\section*{Start-up and voltage limit of a self-boosted high-voltage switch}

\paragraph{The statement under comment.}
A block-decoder switch has two n-channel transistors and one capacitor. The pass transistor $M_1$ connects the supply $V_{PP}$ to a pump node $P$, and its gate is the output node $G$. The transistor $M_2$ has gate and drain on $P$ and source on $G$, so it acts as a diode from $P$ to $G$. The capacitor $C$ couples a clock of swing $V_{clk}$ to $P$, and $C_p$ is the remaining capacitance of $P$ to ground. Node $G$ also drives the gates of row transistors identical to $M_1$, which carry $V_{PP}$ to the word lines. With $V_{T1}(v)$ and $V_{T2}(v)$ the thresholds at source potential $v$, the switch comes to pass the full $V_{PP}$ after a finite number of clock cycles if and only if
\begin{equation}
\Delta V \equiv V_{clk}\frac{C}{C+C_p} > \Sigma(V_{PP}),
\qquad
\Sigma(v)=V_{T1}(v)+V_{T2}\bigl(v+V_{T1}(v)\bigr).
\label{eq:claim}
\end{equation}
If $\Sigma$ increases strictly, the equality $\Delta V=\Sigma(V_{max})$ fixes the limit $V_{max}$ of the supplies that can be passed in full.

\paragraph{Comment on the premises.}
Potentials are measured from the grounded transistor bodies. A transistor conducts when its gate exceeds the lower of its two channel terminals, the source, by more than the threshold at that source potential; otherwise its current is zero. Each clock phase lasts until the currents have stopped. Leakage, breakdown and capacitance between $P$ and $G$ are left out. The thresholds are positive, continuous and nondecreasing functions of $v\ge 0$. Before the clock starts, $G$ is precharged to $G_0$, which lies below $V_{PP}+V_{T1}(V_{PP})$ and satisfies
\begin{equation}
G_0>V_{T1}(0),\qquad G_0+V_{T2}(G_0)\ge \Delta V .
\label{eq:pre}
\end{equation}
The first inequality lets $M_1$ charge $P$ from ground. Until $G$ passes $V_{PP}+V_{T1}(V_{PP})$, the second keeps $P$ from going below ground on a falling clock edge, as the cycle below shows.

\paragraph{Comment on the factor $C/(C+C_p)$.}
While both transistors are off, the charge on $P$ is fixed. A rising clock edge lifts $P$ by $\Delta V$, and charge conservation reads
\begin{equation}
C(\Delta V-V_{clk})+C_p\,\Delta V=0 ,
\end{equation}
which gives the factor in (\ref{eq:claim}). The capacitance $C_G$ of node $G$ is absent because $M_2$ is still off when the step is counted.

\paragraph{Comment on ``the sum of both thresholds''.}
The two thresholds are lost in different phases of the clock. With the clock low, $M_1$ charges $P$ until its gate drive is used up. As long as $G\le V_{PP}+V_{T1}(V_{PP})$, node $P$ settles at the potential $p$ given by
\begin{equation}
p+V_{T1}(p)=G .
\label{eq:low}
\end{equation}
With the clock high, $P$ is lifted to $p+\Delta V$. Then $M_2$ conducts if this exceeds $G+V_{T2}(G)$. Inserting (\ref{eq:low}), the excess is
\begin{equation}
E(G)=p+\Delta V-G-V_{T2}(G)=\Delta V-V_{T1}(p)-V_{T2}(G)=\Delta V-\Sigma(p).
\label{eq:excess}
\end{equation}
Node $G$ gains charge in this cycle if and only if $E>0$.

\paragraph{Comment on the load.}
Let $d$ be the rise of $G$ in one cycle and $\kappa=C_G/(C+C_p)$. The transfer ends when $P$ has fallen to $G+d+V_{T2}(G+d)$. The charge lost by $P$ equals the charge gained by $G$, so
\begin{equation}
(1+\kappa)\,d+V_{T2}(G+d)-V_{T2}(G)=E(G).
\label{eq:rise}
\end{equation}
The left side is zero at $d=0$ and increases strictly with $d$. Hence a larger $C_G$ makes the step from a given $G$ smaller, but the sign of $E$, and with it the condition (\ref{eq:claim}), does not depend on $C_G$.

\paragraph{Comment on the pass transistor in the high phase.}
The boosted charge could flow back through $M_1$ into the supply. It does not do so while $G<V_{PP}+V_{T1}(V_{PP})$. If $V_{PP}$ is the lower terminal of $M_1$, the gate drive $G-V_{PP}$ is below $V_{T1}(V_{PP})$. If $P$ is the lower terminal, there are two cases. Before $M_2$ conducts, $P$ has risen above $p$ at fixed $G$, so $G-P$ is below $V_{T1}(P)$. Once $M_2$ conducts, $P$ lies above $G$. In each case $M_1$ is off, and (\ref{eq:rise}) counts all the charge.

When the clock falls, $P$ drops by $\Delta V$ to $G'+V_{T2}(G')-\Delta V$, where $G'=G+d$. By (\ref{eq:pre}) and $G'\ge G_0$ this is not negative. It is at most the new low-phase level $p'$ if $E(G')\ge 0$, and then $M_1$ refills $P$ up to $p'$. Node $G$ keeps its charge, because $M_2$ has its gate tied to the lower terminal and a positive threshold.

\paragraph{Comment on ``if''.}
Suppose $\Delta V>\Sigma(V_{PP})$. By (\ref{eq:low}), $p$ increases with $G$ and reaches $V_{PP}$ at
\begin{equation}
G_c=V_{PP}+V_{T1}(V_{PP}).
\label{eq:gc}
\end{equation}
Since $\Sigma$ is nondecreasing, $E(G)\ge\Delta V-\Sigma(V_{PP})>0$ on the whole interval from $G_0$ to $G_c$. The rise $d$ is a continuous positive function of $G$ on this closed interval and so has a positive minimum. A finite number of such steps carries $G$ to $G_c$. If $G$ passes $G_c$ during a high phase, $M_1$ may return charge from $P$ to the supply, but $M_2$ prevents $G$ from losing any. From then on $M_1$ and the row transistors pass $V_{PP}$ without a threshold loss. The test at the top of the climb therefore covers every lower level, including the first cycle.

\paragraph{Comment on ``only if''.}
Suppose $\Delta V\le\Sigma(V_{PP})$. If $E(G_0)\le 0$, node $G$ does not rise at all. Otherwise continuity supplies a potential $v^*\le V_{PP}$ with $\Sigma(v^*)=\Delta V$, and $G^*=v^*+V_{T1}(v^*)$ is the matching gate level. A step that starts at $G<G^*$ with $E(G)>0$ cannot reach $G^*$. To see this, insert $d^*=G^*-G$ into (\ref{eq:rise}) and subtract the right side from the left:
\begin{equation}
(1+\kappa)d^*+V_{T2}(G^*)-V_{T2}(G)-E(G)=(v^*-p)+\kappa\,d^*>0 .
\end{equation}
Here $V_{T2}(G^*)=\Delta V-V_{T1}(v^*)$ and $d^*=v^*-p+V_{T1}(v^*)-V_{T1}(p)$ were used. The left side of (\ref{eq:rise}) is too large at $d^*$, so the actual rise is smaller than $d^*$. Thus $G$ stays below $G^*\le G_c$ in every cycle. At equality, $G^*=G_c$ is a bound that no finite number of cycles attains.

\paragraph{Comment on ``boosts its gate above $V_{PP}$''.}
A gate above $V_{PP}$ is a weaker demand than full transfer, which needs the gate above $V_{PP}$ by a threshold. Let $\Sigma$ increase strictly and let $V_{PP}>V_{max}$, with $E(G_0)>0$. The increasing, bounded sequence of gate levels converges, by continuity of (\ref{eq:rise}), to the level where $E=0$. This level and the passed voltage are
\begin{equation}
G^*=V_{max}+V_{T1}(V_{max}),\qquad V_{out}=V_{max}.
\label{eq:stall}
\end{equation}
For $V_{max}<V_{PP}<G^*$ the gate ends above the supply, yet the switch delivers $V_{max}$ instead of $V_{PP}$. The same number is thus the largest supply of the equality and the output of a stalled switch.

\paragraph{Comment on the smallest model.}
Two nodes and one threshold law suffice. Let both transistors obey the body-effect law of a uniformly doped body,
\begin{equation}
V_T(v)=V_0+\sqrt{K(v+\varphi)}-\sqrt{K\varphi},
\label{eq:body}
\end{equation}
where $V_0>0$ is the threshold at zero source bias, $\varphi$ the surface potential at threshold, and $K>0$ the square of the body factor, which is a voltage. Put $t=V_0-\sqrt{K\varphi}$ and $\tau=t/K$. At the limit, measure the two source potentials by
\begin{equation}
V_{max}+\varphi=Ky^2,\qquad G^*+\varphi=Kz^2 ,\qquad y,z>0 .
\end{equation}
The thresholds become $t+Ky$ for $M_1$ and $t+Kz$ for $M_2$. The relation $G^*=V_{max}+V_T(V_{max})$ and the equality $\Delta V=\Sigma(V_{max})$ turn into
\begin{equation}
z^2=y^2+y+\tau,\qquad y+z=s,\qquad s=\frac{\Delta V-2t}{K}.
\end{equation}
Replacing $z$ by $s-y$ cancels $y^2$ and leaves a linear equation, so
\begin{equation}
y=\frac{s^2-\tau}{2s+1},\qquad
V_{max}=K\left(\frac{s^2-\tau}{2s+1}\right)^2-\varphi .
\label{eq:vmax}
\end{equation}
For $\Delta V\ge\Sigma(0)$ the equality has exactly one solution $V_{max}\ge 0$, because $\Sigma$ increases strictly and without bound. That solution obeys the linear equation, whose single root is (\ref{eq:vmax}); squaring has added no second candidate.

\paragraph{Comment with numbers.}
The supply is 20 V and the clock swing 3.3 V. The model transistor has the assumed values $V_0=$ 0.3 V, $\varphi=$ 0.7 V and $K=$ 0.09 V. The assumed pump capacitor is 100 fF, and two assumed stray capacitances are compared. At the full supply the thresholds are 1.414 V for $M_1$ and 1.460 V for $M_2$, whose source sits at $G_c=$ 21.41 V. Their sum is $\Sigma(V_{PP})=$ 2.874 V.

\begin{center}
\begin{tabular}{lcc}
\hline
 & small stray & large stray \\
\hline
$C_p$ (fF) & 10 & 25 \\
$\Delta V$ (V) & 3.000 & 2.640 \\
$V_{max}$ from (\ref{eq:vmax}) (V) & 21.96 & 16.61 \\
$G^*$ for $V_{PP}\ge V_{max}$ (V) & 23.44 & 17.90 \\
full supply passed & yes & no \\
\hline
\end{tabular}
\end{center}

The general condition gives the same verdicts: $\Delta V$ exceeds $\Sigma(V_{PP})$ in the first column and falls short of it in the second. With the large stray capacitance the switch stalls with its gate below the supply and delivers 16.61 V. For a supply between 16.61 V and 17.90 V the gate of this second switch would end above the supply without passing it in full.

The threshold sum $\Sigma(V_{PP})$ climbs ever more slowly with the supply and crosses the two levels of $\Delta V$ on either side of the chosen 20 V, at 16.61 V for the large stray capacitance and at 21.96 V for the small one. The curve follows from (\ref{eq:body}) with $V_0=$ 0.3 V, $\varphi=$ 0.7 V and $K=$ 0.09 V, and the horizontal lines hold for $V_{clk}=$ 3.3 V, $C=$ 100 fF and $C_p=$ 10 fF or 25 fF. Each switch passes the full supply only where the curve lies below its line.

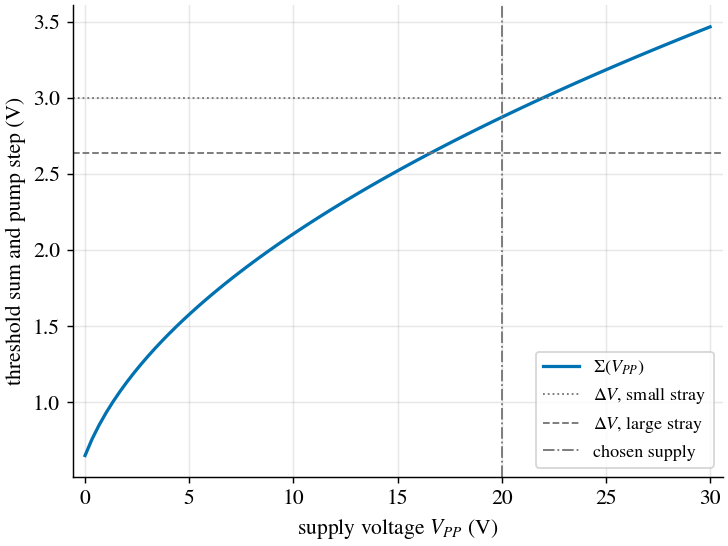

\paragraph{Comment on the source bias of the thresholds.}
Twice the zero-bias threshold is 0.600 V, which both values of $\Delta V$ exceed. A test with zero-bias thresholds would therefore accept the switch that fails. If the thresholds did not depend on the source bias, $\Sigma$ would be a constant, and the switch would pass either every supply or none within the premises. The finite limit comes from the body effect.

Taking both thresholds at source potential $V_{PP}$ is a second shortcut. It replaces $z$ by $y$ and gives $y=s/2$. Since $s+2\tau=\Delta V/K$, its error is
\begin{equation}
\frac{s}{2}-\frac{s^2-\tau}{2s+1}=\frac{s+2\tau}{2(2s+1)}=\frac{\Delta V}{2K(2s+1)}>0 .
\label{eq:short}
\end{equation}
The shortcut overstates the limit, because the source of $M_2$ lies one threshold higher than that of $M_1$. For the small stray capacitance it gives 22.69 V instead of 21.96 V.

\paragraph{Comment on the capacitor that is needed.}
If $V_{clk}>\Sigma(V_{PP})$, condition (\ref{eq:claim}) can be solved for the capacitor:
\begin{equation}
C>C_p\,\frac{\Sigma(V_{PP})}{V_{clk}-\Sigma(V_{PP})}.
\label{eq:cmin}
\end{equation}
If $V_{clk}\le\Sigma(V_{PP})$, no capacitor suffices, since $\Delta V<V_{clk}$ for $C_p>0$. In the model the bound is 67.4 fF for the small stray capacitance and 169 fF for the large one. The chosen capacitor lies between the two, in agreement with the table.

\paragraph{Comment on ``a finite number of cycles''.}
For the law (\ref{eq:body}) the rise has a closed form. Write $G+\varphi=Kz_0^2$ at the start of a cycle and $G+d+\varphi=K(z_0+e)^2$ at its end. Equation (\ref{eq:rise}) becomes
\begin{equation}
(1+\kappa)e^2+b\,e-\frac{E}{K}=0,\qquad b=2(1+\kappa)z_0+1,
\end{equation}
and its positive root gives
\begin{equation}
e=\frac{-b+\sqrt{b^2+4(1+\kappa)E/K}}{2(1+\kappa)},\qquad d=K e\,(2z_0+e).
\label{eq:step}
\end{equation}
Take an assumed load $C_G=$ 100 fF, an assumed precharge $G_0=$ 2.5 V and the small stray capacitance. The first cycle starts with an excess of 1.88 V and lifts $G$ by 0.944 V. At $G_c$ the excess has shrunk to 0.126 V.

A bound on the number of cycles follows from (\ref{eq:rise}). The slope of $V_T$ at $G$ is $1/(2z)$ with $z=\sqrt{(G+\varphi)/K}$, and it decreases with $G$. From here on let $z_0$ belong to $G_0$. The threshold difference in (\ref{eq:rise}) is then at most $d/(2z_0)$, and the excess up to $G_c$ is at least $\Delta V-\Sigma(V_{PP})$. Hence $G_c$ is reached after at most
\begin{equation}
N=\left\lceil\frac{(G_c-G_0)\,\bigl(1+\kappa+1/(2z_0)\bigr)}{\Delta V-\Sigma(V_{PP})}\right\rceil
\end{equation}
cycles, here 299. The denominator is the margin in (\ref{eq:claim}), so this bound grows without limit as the supply approaches $V_{max}$ from below.